\section*{Codeword failure rate of a t-error-correcting flash code}

A stored codeword has $n$ bits, and a raw error is a bit that is read with the wrong value. A bounded-distance decoder of radius $t$ returns the codeword within Hamming distance $t$ of the read word if there is one, and otherwise reports that it found none. The code has minimum distance at least $2t+1$, so two codewords cannot both lie within distance $t$ of the same word. Throughout, $0\le t\le n-2$ and raw errors in different bits are independent. A \emph{codeword failure} is any read after which the decoder does not return the stored codeword. This covers both a reported failure and the return of a wrong codeword.

\subsection*{Problem 1. From raw errors to a binomial tail}

Every bit has the same raw error probability $p$, with $0<p<1$. Find the probability $P$ of a codeword failure.

\textbf{Solution.} Let $J$ be the number of raw errors in the codeword. The read word lies at distance $J$ from the stored codeword.

If $J\le t$, the stored codeword is within the decoding radius. It is the one codeword there, so the decoder returns it. If $J>t$, the stored codeword is outside the radius and the decoder cannot return it. Failure is therefore the same event as $J>t$.

A given set of $j$ wrong bits, with the other $n-j$ bits right, has probability $p^j(1-p)^{n-j}$ by independence. There are $\binom{n}{j}$ such sets, so exactly $j$ errors occur with probability
\begin{equation}
T_j=\binom{n}{j}p^j(1-p)^{n-j}.
\label{eq:term}
\end{equation}
The events for different $j$ exclude each other, and their probabilities add:
\begin{equation}
P=\sum_{j=t+1}^{n}T_j .
\label{eq:tail}
\end{equation}

\subsection*{Problem 2. How fast the terms fall}

Find the ratio of successive terms in (\ref{eq:tail}), show that it decreases with $j$, and state when the first ratio in the sum is below 1.

\textbf{Solution.} The binomial coefficients obey $\binom{n}{j+1}/\binom{n}{j}=(n-j)/(j+1)$. One more error also replaces a factor $1-p$ by a factor $p$. Hence
\begin{equation}
\frac{T_{j+1}}{T_j}=\frac{n-j}{j+1}\,\frac{p}{1-p}.
\label{eq:ratio}
\end{equation}
As $j$ grows, the numerator $n-j$ falls and the denominator $j+1$ rises, so the ratio decreases. Its largest value within the tail is the first one, at $j=t+1$:
\begin{equation}
r=\frac{T_{t+2}}{T_{t+1}}=\frac{(n-t-1)\,p}{(t+2)(1-p)}.
\label{eq:r}
\end{equation}
The condition $r<1$ reads $(n-t-1)p<(t+2)(1-p)$. Collecting the terms in $p$ gives
\begin{equation}
(n+1)\,p<t+2 .
\label{eq:condition}
\end{equation}

\subsection*{Problem 3. Closing the sum from both sides}

For $r<1$, bound $P$ from above and below by expressions that contain the first term $T_{t+1}$ and $r$. How far can the upper bound exceed $P$? Try the result on a code with $n=7$, $t=1$ at a given $p=$ 0.01.

\textbf{Solution.} No ratio in the tail exceeds $r$, so $T_{t+1+i}\le T_{t+1}r^i$ for $i=0,1,\dots,n-t-1$. The tail is then at most a finite geometric sum, and this is smaller than the infinite one because $r>0$:
\begin{equation}
P\le T_{t+1}\sum_{i=0}^{n-t-1}r^i<\frac{T_{t+1}}{1-r}.
\label{eq:upper}
\end{equation}
Keeping the first two terms of the tail gives a lower bound, since all terms are positive and $T_{t+2}=rT_{t+1}$. Together,
\begin{equation}
T_{t+1}(1+r)\le P<B,\qquad B=\frac{T_{t+1}}{1-r}.
\label{eq:bracket}
\end{equation}
Division of $B$ by the lower bound yields
\begin{equation}
\frac{B}{P}-1\le\frac{1}{(1-r)(1+r)}-1=\frac{r^2}{1-r^2}.
\label{eq:excess}
\end{equation}
The relative excess of the bound is thus at most of second order in $r$.

For the short code, $T_2=\binom{7}{2}p^2(1-p)^5$ and $r=5p/[3(1-p)]$, which equals 0.0168. The lower bound is 0.00203070 and the upper bound is 0.00203128. The probability itself follows from the two terms left out of the tail, $P=1-(1-p)^7-7p(1-p)^6$, and is 0.00203104. It lies between the two bounds.

\subsection*{Problem 4. Bits with unequal error rates}

Let bit $i$ have its own error probability $p_i$. Show that raising any $p_i$ cannot lower the failure probability. Use the same step to write (\ref{eq:tail}) as an integral.

\textbf{Solution.} Let $K_i$ be the number of errors among the $n-1$ bits other than bit $i$. If bit $i$ is right, failure needs $K_i\ge t+1$. If bit $i$ is wrong, failure needs $K_i\ge t$. The failure probability $F$ is therefore
\begin{equation}
\begin{array}{rl}
F&=(1-p_i)\Pr(K_i\ge t+1)+p_i\Pr(K_i\ge t)\\[4pt]
 &=\Pr(K_i\ge t+1)+p_i\Pr(K_i=t).
\end{array}
\label{eq:onebit}
\end{equation}
Neither probability in the last line depends on $p_i$, so
\begin{equation}
\frac{\partial F}{\partial p_i}=\Pr(K_i=t)\ge 0 .
\label{eq:monotone}
\end{equation}
If all $p_i\le p$, the probabilities can be raised to $p$ one after another. No step lowers $F$, and the last one arrives at the binomial case. Hence $F\le P(p)$.

When all bits share the same $p$, the chain rule adds $n$ equal derivatives:
\begin{equation}
\frac{dP}{dp}=n\binom{n-1}{t}p^t(1-p)^{n-1-t}.
\label{eq:slope}
\end{equation}
This is positive for $0<p<1$, so $P$ rises with $p$. Since $P(0)=0$, integration from 0 to $p$ with the variable $x=pu$ gives
\begin{equation}
P(p)=n\binom{n-1}{t}p^{t+1}\int_0^1u^t(1-pu)^{n-1-t}\,du .
\label{eq:integral}
\end{equation}
The integral replaces the long sum in a numerical evaluation and involves no subtraction of nearly equal numbers.

\subsection*{Problem 5. Length of the sector codeword}

A sector of 512 bytes is protected by a binary primitive BCH code with $t=8$. The generator polynomial is the product of the distinct minimal polynomials of $\alpha,\alpha^2,\dots,\alpha^{2t}$, where $\alpha$ is a primitive element of the field with $2^m$ elements. Unused message positions are set to zero and not stored. Choose the smallest possible $m$ and find $n$.

\textbf{Solution.} The sector holds 4096 data bits. The full code length is $N=2^m-1$. For $m=12$ it is 4095, less than the number of data bits alone. The next choice, $m=13$, gives $N=$ 8191.

The parity bits are as many as the degree of the generator. Over the binary field, $\alpha^i$ and $\alpha^{2i}$ have the same minimal polynomial. The even exponents thus add nothing new, and the $t$ odd exponents $1,3,\dots,2t-1$ remain.

\emph{Degree of each polynomial.} The roots conjugate to $\alpha^i$ have exponents $i2^s$ modulo $N$. Because $2^{13}\equiv1$ modulo $N$, the number of distinct exponents divides 13, which is prime. It is 1 or 13, and 1 would require $i\equiv0$ modulo $N$. So each polynomial has degree 13.

\emph{No polynomial occurs twice.} Suppose two different odd exponents $i,i'\le 2t-1$ were conjugate, $i2^s\equiv i'$ modulo $N$ with $1\le s\le12$. Then also $i'2^{13-s}\equiv i$. One of the numbers $s$ and $13-s$ is at most 6, so in one of the two congruences the left side is at most $(2t-1)2^6=$ 960. This is below $N$, and the congruence becomes an equality between an even and an odd number, which is impossible.

The generator therefore has degree $mt=$ 104, and
\begin{equation}
n=8\times(\mbox{bytes per sector})+mt .
\label{eq:length}
\end{equation}
This gives $n=$ 4200 stored bits. The other 3991 positions of the full code are the zeros that are not stored.

The generator has the $2t$ consecutive roots $\alpha,\dots,\alpha^{2t}$, so the BCH bound gives a minimum distance of at least $2t+1$. Two shortened codewords differ in the same number of places as the full codewords they come from, and the distance bound carries over.

\subsection*{Problem 6. Raw error rate of a two-bit cell}

A model two-bit NAND cell has four programmed levels $L_0,\dots,L_3$ with mean threshold voltages $V_0+k\Delta$, $k=0,\dots,3$. Each threshold has a Gaussian deviation of standard deviation $\sigma$, independent from cell to cell. The bits are assigned as follows:

\begin{center}
\begin{tabular}{lcccc}
 & $L_0$ & $L_1$ & $L_2$ & $L_3$\\
lower-page bit & 1 & 1 & 0 & 0\\
upper-page bit & 1 & 0 & 0 & 1
\end{tabular}
\end{center}

The read references lie midway between neighbouring means, at $R_k=V_0+(k-\frac12)\Delta$ for $k=1,2,3$. A codeword lies within one page and takes one bit from each of $n$ cells. Find a raw error rate that covers both pages and all data.

\textbf{Solution.} Define
\begin{equation}
\eta=\frac{\Delta}{2\sigma},\qquad
Q(z)=\frac{1}{\sqrt{2\pi}}\int_z^\infty e^{-v^2/2}\,dv .
\label{eq:eta}
\end{equation}
Here $Q(z)$ is the probability that a Gaussian deviation exceeds $z\sigma$ in a stated direction.

\emph{Lower page.} The bit is read as 1 below $R_2$ and as 0 above. The means of $L_1$ and $L_2$ are $\Delta/2=\eta\sigma$ away from $R_2$, and those of $L_0$ and $L_3$ are $3\eta\sigma$ away. The error probabilities are $Q(\eta)$ and $Q(3\eta)$.

\emph{Upper page.} The bit is read as 0 between $R_1$ and $R_3$ and as 1 elsewhere. A cell in $L_0$ errs if its threshold falls between these references, which are $\eta\sigma$ and $5\eta\sigma$ above its mean. The probability is $Q(\eta)-Q(5\eta)$, and by mirror symmetry $L_3$ has the same value. A cell in $L_1$ errs if its threshold is below $R_1$, at a distance $\eta\sigma$, or above $R_3$, at a distance $3\eta\sigma$. Again by symmetry, $L_2$ has the same value:
\begin{equation}
p_w=Q(\eta)+Q(3\eta).
\label{eq:pw}
\end{equation}
This is the largest of the four probabilities. By Problem 4, $P(p_w)$ is an upper limit to the failure probability of any codeword on either page.

The limit is reached. A BCH code is linear and contains the all-zero word. If that word is stored on the upper page, every cell is in $L_1$ or $L_2$, and every bit has error probability $p_w$ whatever the lower page holds. For this sector the binomial law of Problem 1 holds with $p=p_w$.

\subsection*{Problem 7. The 8-error-correcting sector}

Take the code of Problem 5 and the cell of Problem 6, with an assumed level spacing $\Delta$ of 900 mV and an assumed standard deviation $\sigma$ of 120 mV.

(a) Find the failure probability of the worst-case sector and its upper bound.

(b) A target of 10⁻¹² failures per codeword read is given. Does the model cell meet it? If not, which $\sigma$ suffices at the same spacing?

\textbf{Solution.} (a) The half-spacing is $\eta=$ 3.75 standard deviations. Equations (\ref{eq:pw}), (\ref{eq:r}), (\ref{eq:term}), (\ref{eq:integral}) and (\ref{eq:bracket}), used in this order, give:

\begin{center}
\begin{tabular}{ll}
raw error rate $p_w$ & 8.84 × 10⁻⁵\\
mean number of errors $np_w$ & 0.371\\
first ratio $r$ & 0.0371\\
first term $T_9$ & 2.5331 × 10⁻¹⁰\\
failure probability $P$ & 2.6302 × 10⁻¹⁰\\
upper bound $B$ & 2.6306 × 10⁻¹⁰
\end{tabular}
\end{center}

The condition $r<1$ is met. By (\ref{eq:excess}), the bound exceeds $P$ by at most a fraction 0.0014. The computed excess is a fraction 1.3 × 10⁻⁴.

(b) The value of $P$ is above the target, so the worst-case sector of the model misses it. To find a sufficient raw error rate $p_*$, set the upper bound equal to the target $P_*$. With $1-r=[t+2-(n+1)p]/[(t+2)(1-p)]$ from (\ref{eq:r}), the equation is
\begin{equation}
\binom{n}{t+1}\,p_*^{\,t+1}(1-p_*)^{n-t}\,
\frac{t+2}{t+2-(n+1)p_*}=P_* .
\label{eq:target}
\end{equation}
Its numerical solution is $p_*=$ 4.68 × 10⁻⁵. Since $P(p_*)<B(p_*)=P_*$ and $P$ rises with $p$, every raw error rate up to $p_*$ meets the target.

It remains to solve $Q(\eta_*)+Q(3\eta_*)=p_*$, which gives $\eta_*=$ 3.907. The left side falls as $\eta_*$ grows, so a larger half-spacing in units of $\sigma$ also suffices. The condition on the cell is
\begin{equation}
\sigma\le\frac{\Delta}{2\eta_*}.
\label{eq:sigma}
\end{equation}
At the assumed spacing the right side is 115.2 mV. A reduction of the standard deviation from 120 mV to this value lowers the worst-case failure probability of the model sector by a factor of 263, to just below the target.

The standard deviation $\sigma$ is varied in the figure, while the spacing $\Delta=$ 900 mV and the code with $n=$ 4200 and $t=8$ are held fixed. The failure probability $P$ of the worst-case sector, drawn on a logarithmic scale, rises steeply with $\sigma$. To the accuracy of the drawing, it reaches the target $P_*$ at the marked limit $\Delta/(2\eta_*)$.

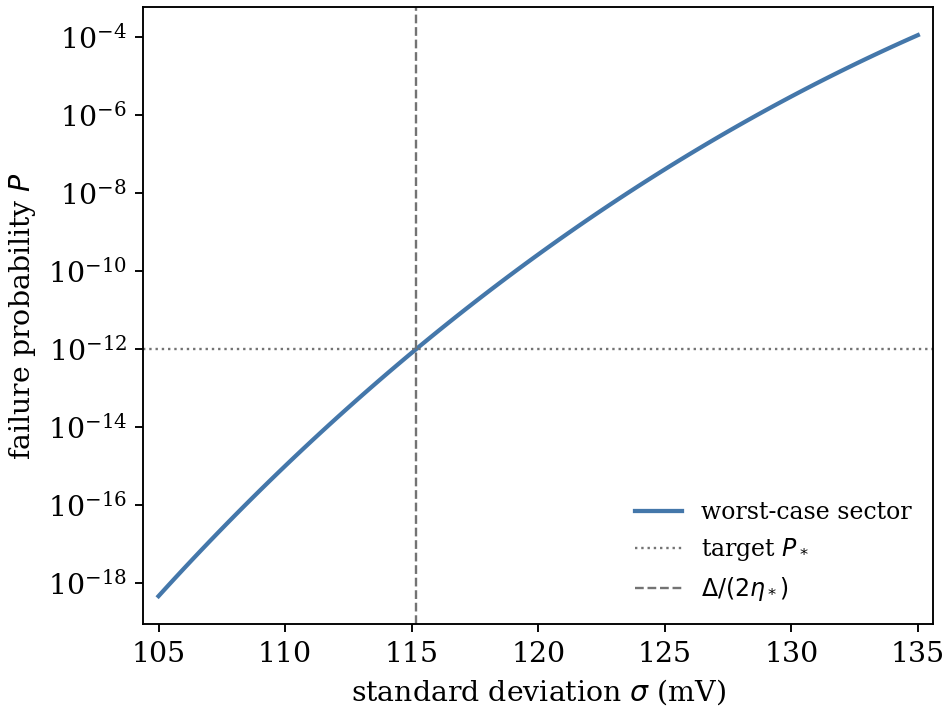

